# Appendix A. Dynamical and configurational temperature in the microcanonical ensemble

## A.1 Premises and definitions

Consider a classical system with $f$ degrees of freedom, phase point $\Gamma=(q,p)\in\mathbb R^{2f}$ and Hamiltonian $H(\Gamma)$. Coordinates, momenta and energies are expressed in fixed units, so that they are pure numbers, and $kT$ is measured in the unit of energy, $k$ being Boltzmann's constant. Gradients, divergences and lengths refer to the Euclidean metric in these variables. Three premises are used throughout.

- **(P1)** $H$ is smooth, and every set $\{H\le E\}$ is compact.
- **(P2)** The energy $E$ is a regular value of $H$: the surface $\Sigma_E=\{H=E\}$ is not empty, and $\nabla H\neq0$ on it.
- **(P3)** The ensemble is uniform with respect to the Liouville measure $d\Gamma=dq\,dp$ and fixes the energy and no other quantity.

By (P1) the critical points of $H$ below any given energy form a compact set, and so do their energies. By (P2) $E$ is not one of these energies. There is therefore a shell $|H-E|\le\delta$ on which $\nabla H$ does not vanish. In what follows $E_0$ is a fixed energy in this shell, with $E_0<E$.

Let $\Omega(E)$ be the volume of $\{H\le E\}$. The surfaces $\Sigma_E$ and $\Sigma_{E+dE}$ are separated by the normal distance $dE/|\nabla H|$, so the volume element is $d\Gamma=d\sigma\,dE/|\nabla H|$, where $d\sigma$ is the element of area (the coarea formula). The density of states and the microcanonical average of a phase function $A$ are

$$
\omega(E)=\frac{d\Omega}{dE}=\oint_{\Sigma_E}\frac{d\sigma}{|\nabla H|},\qquad
\langle A\rangle_E=\frac1{\omega(E)}\oint_{\Sigma_E}\frac{A\,d\sigma}{|\nabla H|}. \tag{A.1}
$$

For $A$ continuous on the shell, the same decomposition of $d\Gamma$ gives

$$
\frac{d}{dE}\int_{E_0<H<E}A\,d\Gamma=\omega(E)\,\langle A\rangle_E . \tag{A.2}
$$

We adopt the Boltzmann entropy $S=k\ln\omega+\text{const}$, so that the temperature is defined by

$$
\beta\equiv\frac1{kT}=\frac{d\ln\omega}{dE}. \tag{A.3}
$$

Factors in $\omega$ that do not depend on $E$, such as powers of Planck's constant or the Jacobian of a change of units, drop out of (A.3). The aim is to write this derivative as an average over the single surface $\Sigma_E$.

## A.2 The flux identity

Let $\mathbf B(\Gamma)$ be a vector field that is smooth on the shell. The region $E_0<H<E$ is bounded by $\Sigma_E$, with outward normal $\mathbf n=\nabla H/|\nabla H|$, and by $\Sigma_{E_0}$, with outward normal $-\mathbf n$. By (A.1) the flux of $\mathbf B$ through an energy surface is a microcanonical average:

$$
\oint_{\Sigma_E}\mathbf B\cdot\mathbf n\,d\sigma
=\oint_{\Sigma_E}\frac{\mathbf B\cdot\nabla H}{|\nabla H|}\,d\sigma
=\omega(E)\,\langle\mathbf B\cdot\nabla H\rangle_E .
$$

Gauss's theorem, which applies because the region is bounded and has a smooth boundary, then reads

$$
\omega(E)\langle\mathbf B\cdot\nabla H\rangle_E-\omega(E_0)\langle\mathbf B\cdot\nabla H\rangle_{E_0}
=\int_{E_0<H<E}\operatorname{div}\mathbf B\,d\Gamma .
$$

The right side is differentiable in $E$ by (A.2), hence so is the left side, and

$$
\frac{d}{dE}\Big[\omega\,\langle\mathbf B\cdot\nabla H\rangle_E\Big]=\omega\,\langle\operatorname{div}\mathbf B\rangle_E . \tag{A.4}
$$

Now choose a field $\mathbf X$ that is smooth on the shell and satisfies $\mathbf X\cdot\nabla H=1$ there. The bracket in (A.4) reduces to $\omega$, and division by $\omega$ gives

$$
\boxed{\ \frac1{kT}=\frac{d\ln\omega}{dE}=\langle\operatorname{div}\mathbf X\rangle_E\ } \tag{A.5}
$$

No limit of large $f$ has been taken. The condition on $\mathbf X$ means that the flow $d\Gamma/d\eta=\mathbf X$ raises the energy at unit rate, $dH/d\eta=1$, and so maps each thin energy shell onto a neighbouring one of the same width in energy. Since $\operatorname{div}\mathbf X$ is the relative rate of change of volume under this flow, (A.5) identifies $1/kT$ with the mean rate of expansion of the shell.

The average does not depend on the choice of $\mathbf X$. The difference $\mathbf Y$ of two admissible fields obeys $\mathbf Y\cdot\nabla H=0$, and (A.4) gives $\langle\operatorname{div}\mathbf Y\rangle_E=0$.

For a field that is not normalised, the product rule turns (A.4) into

$$
\langle\operatorname{div}\mathbf B\rangle_E=\beta\,\langle\mathbf B\cdot\nabla H\rangle_E+\frac{d}{dE}\langle\mathbf B\cdot\nabla H\rangle_E . \tag{A.6}
$$

Where $\langle\mathbf B\cdot\nabla H\rangle_E>0$, a temperature $T_{\mathbf B}$ can be defined by a ratio of averages, and (A.6) relates it to $T$:

$$
\frac1{kT_{\mathbf B}}\equiv\frac{\langle\operatorname{div}\mathbf B\rangle_E}{\langle\mathbf B\cdot\nabla H\rangle_E}
=\frac1{kT}+\frac{d}{dE}\ln\langle\mathbf B\cdot\nabla H\rangle_E . \tag{A.7}
$$

## A.3 Rugh's dynamical temperature

The field $\mathbf X_{\mathrm R}=\nabla H/|\nabla H|^2$ is smooth on the shell, because $\nabla H$ does not vanish there, and it satisfies $\mathbf X_{\mathrm R}\cdot\nabla H=1$. An admissible field thus exists under (P1) and (P2), which also proves that the derivative in (A.3) exists.

Let $\mathsf M$ be the Hessian matrix, $M_{ij}=\partial^2H/\partial\Gamma_i\partial\Gamma_j$. Then $\nabla|\nabla H|^2=2\mathsf M\nabla H$, and

$$
\operatorname{div}\mathbf X_{\mathrm R}
=\frac{\nabla^2H}{|\nabla H|^2}+\nabla H\cdot\nabla\frac1{|\nabla H|^2}
=\frac{\nabla^2H}{|\nabla H|^2}-\frac{2\,\nabla H\cdot\mathsf M\,\nabla H}{|\nabla H|^4}. \tag{A.8}
$$

Inserting this field in (A.5) gives Rugh's formula,

$$
\boxed{\ \frac1{kT}=\left\langle\operatorname{div}\frac{\nabla H}{|\nabla H|^2}\right\rangle_E\ } \tag{A.9}
$$

Rugh's field constructed with a different choice of units for $q$ and $p$ is again admissible, so the average in (A.9) does not depend on this choice.

The Hamiltonian flow preserves the measure in (A.1), by Liouville's theorem and the conservation of energy. Under the further premise that the flow is ergodic on $\Sigma_E$, Birkhoff's theorem gives, for almost every initial point,

$$
\frac1{kT}=\lim_{t\to\infty}\frac1t\int_0^t\operatorname{div}\mathbf X_{\mathrm R}\big(\Gamma(t')\big)\,dt' .
$$

The temperature is then determined by a single trajectory. The ensemble formulas below do not use ergodicity.

## A.4 The momentum choice

From here on a fourth premise applies.

- **(P4)** $H=K+U(q)$, with kinetic energy $K=\tfrac12\sum_{i=1}^f p_i^2/m_i$ and constant positive masses.

Euler's theorem for homogeneous functions gives $\tfrac12\,p\cdot\nabla_pK=K$. The field $\mathbf X_p=(0,\,\tfrac12\,p/K)$, which has no components along $q$, therefore satisfies $\mathbf X_p\cdot\nabla H=1$. Its divergence is

$$
\operatorname{div}\mathbf X_p=\frac12\left(\frac fK-\frac{p\cdot\nabla_pK}{K^2}\right)=\left(\frac f2-1\right)\frac1K .
$$

This field is singular at $p=0$, and $\Sigma_E$ contains such points, namely those with $U(q)=E$. The smoothness required for (A.5) is missing, so the result needs a separate proof, which follows from integrating out the momenta.

The ellipsoid $K\le z$ has volume $c_f z^{f/2}$, with $c_f$ independent of $z$. Differentiating this volume with respect to $z$ and setting $z=E-U(q)$ gives, for a function of $q$ and $K$,

$$
\omega\,\langle A(q,K)\rangle_E=\frac f2\,c_f\int A(q,E-U)\,(E-U)_+^{\,s}\,dq,\qquad s=\frac f2-1, \tag{A.10}
$$

where $y_+^s$ means $y^s$ for $y>0$ and zero otherwise. For $s>0$,

$$
(E-U)_+^{\,s}=s\int_{-\infty}^E(E'-U)_+^{\,s-1}\,dE' .
$$

Insert this in (A.10) with $A=1$. The integrand is non-negative, so Tonelli's theorem allows the two integrations to be exchanged:

$$
\omega(E)=s\int_{-\infty}^EJ(E')\,dE',\qquad J(E)=\frac f2\,c_f\int(E-U)_+^{\,s-1}\,dq=\omega\left\langle\frac1K\right\rangle_E .
$$

It remains to show that $J$ is finite and continuous near $E$. A critical point of $U$ with $U=E$ would give, at $p=0$, a critical point of $H$ on $\Sigma_E$, which (P2) excludes. The coarea formula in configuration space therefore converts the part of $J$ that comes from the neighbourhood of $U=E$ into $\int\rho(U)(E-U)_+^{s-1}dU$ with a continuous density $\rho$. For $s>0$ this integral converges and is continuous in $E$. The remaining part has a bounded, continuous integrand on a bounded region.

Hence $d\omega/dE=sJ$, that is,

$$
\boxed{\ \frac1{kT}=\left(\frac f2-1\right)\left\langle\frac1K\right\rangle_E,\qquad f\ge3\ } \tag{A.11}
$$

The restriction on $f$ cannot be dropped. For two harmonic oscillators $\omega\propto E$ and $1/kT=1/E$, whereas the prefactor in (A.11) vanishes.

The unnormalised field $\mathbf B=(0,p)$ is smooth everywhere, with $\tfrac12\,\mathbf B\cdot\nabla H=K$ and $\operatorname{div}\mathbf B=f$. Equation (A.7) then gives the kinetic temperature and its relation to $T$:

$$
kT_{\mathrm{kin}}=\frac{2\langle K\rangle_E}{f},\qquad
\frac1{kT_{\mathrm{kin}}}=\frac1{kT}+\frac{d\ln\langle K\rangle_E}{dE}. \tag{A.12}
$$

## A.5 The configurational temperature

Take $\mathbf B=(\nabla U,0)$, where $\nabla U$ is the gradient with respect to $q$. This field is smooth everywhere, including the critical points of $U$, and

$$
\mathbf B\cdot\nabla H=|\nabla U|^2,\qquad\operatorname{div}\mathbf B=\nabla^2U .
$$

Write $G(E)=\langle|\nabla U|^2\rangle_E$. This average is positive, because $\nabla U\ne0$ near the points of $\Sigma_E$ with $p=0$. Equation (A.7) gives

$$
kT_{\mathrm{conf}}=\frac{\langle|\nabla U|^2\rangle_E}{\langle\nabla^2U\rangle_E},\qquad
\frac1{kT_{\mathrm{conf}}}=\frac1{kT}+\frac{d\ln G}{dE}. \tag{A.13}
$$

To find the size of the last term, consider a sequence of systems with $N$ sites and one coordinate per site, so that $f=N$, at a fixed energy per site $e=E/N$. The thermodynamic limit enters as a premise.

- **(P5)** As $N\to\infty$, $kT$ tends to a positive differentiable function $\tau(e)$ with $d\tau/de>0$. The ratios $G/N$ and $\langle K\rangle_E/N$ tend to positive limits, and their first derivatives with respect to $e$ tend to the derivatives of these limits.

Denote the limit of $G/N$ by $g(e)$. Since $d/dE=N^{-1}d/de$,

$$
\frac{d\ln G}{dE}=\frac1N\,\frac{g'(e)}{g(e)}+o(1/N).
$$

Solving (A.13) for $T_{\mathrm{conf}}$ and expanding in $1/N$ gives

$$
T_{\mathrm{conf}}=\frac{T}{1+kT\,d\ln G/dE}=T\left[1-\frac\kappa N+o(1/N)\right],\qquad\kappa=\tau\,\frac{g'(e)}{g(e)} . \tag{A.14}
$$

In particular,

$$
\boxed{\ kT=\frac{\langle|\nabla U|^2\rangle_E}{\langle\nabla^2U\rangle_E}+O(1/N)\ } \tag{A.15}
$$

The coefficient $\kappa$ can be expressed through the heat capacity. For the present field, (A.6) reads $\langle\nabla^2U\rangle_E=\beta G+dG/dE$, and $dG/dE$ stays bounded by (P5). Dividing by $N$ shows that the mean curvature per site, $\langle\nabla^2U\rangle_E/N$, has a limit $\ell$, with

$$
g=\tau\,\ell . \tag{A.16}
$$

Let $c_v=de/d\tau$ be the heat capacity per site in units of $k$. Then $\kappa=c_v^{-1}\,d\ln g/d\ln\tau$, and (A.16) gives

$$
\kappa=\frac1{c_v}\left(1+\frac{d\ln\ell}{d\ln\tau}\right). \tag{A.17}
$$

The same steps applied to (A.12) give $\langle K\rangle_E/N\to\tau/2$ and

$$
T_{\mathrm{kin}}=T\left[1-\frac1{c_vN}+o(1/N)\right]. \tag{A.18}
$$

The two ratio temperatures thus differ at order $1/N$ through the temperature dependence of the mean curvature. Combining (A.11), (A.12) and (A.18) gives the effect of replacing the mean of $1/K$ by the reciprocal of the mean of $K$:

$$
\langle K\rangle_E\left\langle\frac1K\right\rangle_E=\frac N{N-2}\,\frac{T_{\mathrm{kin}}}{T}=1+\frac{2-1/c_v}{N}+o(1/N). \tag{A.19}
$$

**Homogeneous potentials.** Let $U$ be a polynomial, homogeneous of even degree $n$ and positive for $q\neq0$. The substitution $q\to E^{1/n}q$, $p\to E^{1/2}p$ gives $\omega\propto E^{\nu-1}$, with $\nu=N/2+N/n$, and $G\propto E^{2-2/n}$. Equations (A.3) and (A.13) become

$$
kT=\frac E{\nu-1},\qquad kT_{\mathrm{conf}}=\frac E{\nu+1-2/n},
$$

from which $\kappa=4(n-1)/(n+2)$. This equals 1 for a harmonic and 2 for a purely quartic potential. Since $\kappa$ does not vanish, the order of the remainder in (A.15) cannot be improved under the stated premises.

The ratio $T_{\mathrm{conf}}/T=(\nu-1)/(\nu+1-2/n)$, which does not depend on the energy, is plotted against $N$ for these two potentials; in both cases it approaches 1 from below. For the harmonic potential the first-order form $1-\kappa/N$ of (A.14) is exact. For the quartic potential it overestimates the shift in small systems and merges with the exact curve as $N$ grows.

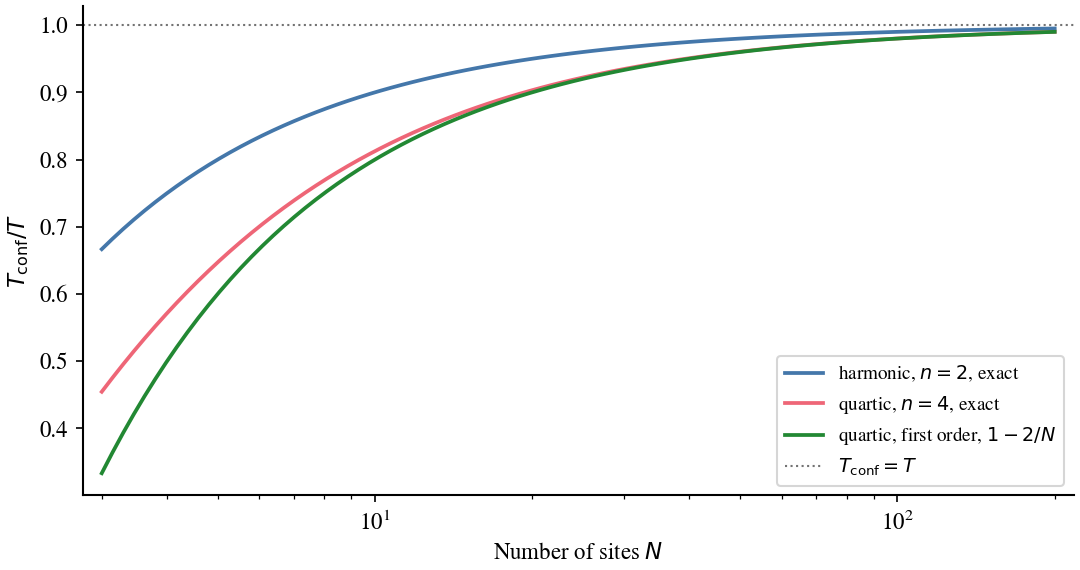

## A.6 Illustration: the $\phi^4$ chain of a displacive perovskite

### The model

Represent a row of perovskite cells by a ring of $N\ge3$ sites. Each carries one polar displacement $u_i$ of the central cation, with momentum $P_i$ and mass $m$, and $u_{N+1}=u_1$. In physical units the Hamiltonian is

$$
\mathcal H=\sum_{i=1}^N\left[\frac{P_i^2}{2m}+\frac b4\,(u_i^2-u_0^2)^2+\frac C2\,(u_{i+1}-u_i)^2\right].
$$

The on-site double well has minima at $\pm u_0$ and curvature $-a$ at its central maximum, where $a=bu_0^2$. We call the chain displacive when $\gamma=C/a$ exceeds 1.

Choose the energy unit $\varepsilon_0=a^2/b$ and the variables $x_i=u_i/u_0$ and $p_i=P_i/\sqrt{m\varepsilon_0}$. The mass drops out, $K=\sum_ip_i^2/2$, and

$$
U=\sum_i\left[V(x_i)+\frac\gamma2(x_{i+1}-x_i)^2\right],\qquad V(x)=\frac14(x^2-1)^2 .
$$

Premises (P1) and (P4) hold by inspection. Differentiation gives

$$
w_i\equiv\frac{\partial U}{\partial x_i}=x_i^3-x_i+\gamma(2x_i-x_{i+1}-x_{i-1}),\qquad
\nabla^2U=\sum_i(3x_i^2-1+2\gamma).
$$

These expressions imply $U-\tfrac12\sum_ix_iw_i=\tfrac14\sum_i(1-x_i^4)$. At a critical point of $H$ all $w_i$ and $p_i$ vanish, so its energy is at most $N/4$. Premise (P2) therefore holds for every $e>1/4$.

With $D=\sum_i(p_i^2+w_i^2)$, Rugh's function (A.8) for the chain is

$$
\operatorname{div}\mathbf X_{\mathrm R}=\frac{N+\nabla^2U}{D}
-\frac2{D^2}\sum_i\left[p_i^2+(3x_i^2-1)\,w_i^2+\gamma\,(w_{i+1}-w_i)^2\right]. \tag{A.20}
$$

### The infinite chain

We assume (P5) for the chain, together with the equivalence of ensembles: the limits $e$, $g$ and $\ell$ equal the canonical averages per site at the reduced temperature $\tau$. Write $U=\sum_iW(x_i,x_{i+1})$ and define the transfer kernel by

$$
W(x,y)=\frac{V(x)+V(y)}2+\frac\gamma2(x-y)^2,\qquad\mathcal T(x,y)=e^{-W(x,y)/\tau}.
$$

The kernel is symmetric, positive and square-integrable. By Jentzsch's theorem its largest eigenvalue $\lambda$ is simple, exceeds all others in modulus and has a positive normalised eigenfunction $\psi$.

Integrating out the other sites of the ring produces a high power of $\mathcal T$, which after normalisation tends to the projector on $\psi$. Two adjacent sites therefore have the probability density $\psi(x)\mathcal T(x,y)\psi(y)/\lambda$, and three have the density $\psi(y)\mathcal T(y,x)\mathcal T(x,z)\psi(z)/\lambda^2$. With a bar for the average over the pair density,

$$
e=\frac\tau2+\overline W,\qquad\ell=3\,\overline{x^2}-1+2\gamma . \tag{A.21}
$$

The gradient splits into two bond terms, $w_i=v(x_i,x_{i-1})+v(x_i,x_{i+1})$, where $v(x,y)=\partial W/\partial x=\tfrac12(x^3-x)+\gamma(x-y)$. Squaring and averaging over the three-site density gives

$$
g=2\,\overline{v^2}+\frac2{\lambda^2}\int dx\left[\int\mathcal T(x,y)\,v(x,y)\,\psi(y)\,dy\right]^2 . \tag{A.22}
$$

Equation (A.22) obtains $g$ from the forces without using (A.16), so the ratio $g/\ell$ provides a check of that relation.

### Numerical values

Take the assumed model parameters $a$ = 1 eV/Å², $b$ = 25 eV/Å⁴ and $C$ = 5 eV/Å². All results below belong to this model. The parameters give $u_0$ = 0.200 Å, $\varepsilon_0$ = 40 meV, an on-site barrier $\varepsilon_0/4$ = 10 meV and $\gamma$ = 5, so the chain is displacive. At $T$ = 300 K the reduced temperature is $\tau$ = 0.646.

The kernel is discretised on 41 equally spaced points, with spacing 0.15, placed symmetrically about $x=0$. Derivatives with respect to $\tau$ are central differences with relative step 0.001. Equations (A.21), (A.22) and (A.17) give the following values.

| Quantity | Expression | Value |
|---|---|---|
| Reduced energy per site | $e$ | 0.711 |
| Mean square reduced displacement | $\overline{x^2}$ | 0.656 |
| Mean square force per site | $g\,\varepsilon_0^2/u_0^2$ | 0.2835 eV²/Å² |
| Mean curvature per site | $\ell\,a$ | 10.97 eV/Å² |
| Heat capacity per site in units of $k$ | $c_v$ | 1.09 |
| Logarithmic slope of the curvature | $d\ln\ell/d\ln\tau$ | −0.0742 |
| Finite-size coefficient | $\kappa$ | 0.846 |

The energy per site exceeds $1/4$, so (P2) holds. The mean square force divided by $k$ times the mean curvature is 300.00 K, which reproduces $T$ in accordance with (A.16).

Finally, take an isolated ring of $N$ = 100 cells at a regular energy for which (A.3) gives $T$ = 300 K. By (A.9) and (A.11), the averages of the function (A.20) and of $(N/2-1)/K$ both correspond to this temperature, with no correction in $1/N$. To first order in $1/N$, (A.19) shows that $\langle1/K\rangle_E$ exceeds $1/\langle K\rangle_E$ by 1.09 %. To the same order the two ratios of averages lie below $T$: (A.18) gives $T_{\mathrm{kin}}$ = 297.26 K, and (A.14) gives $T_{\mathrm{conf}}$ = 297.46 K, a shift of 2.54 K for the configurational temperature.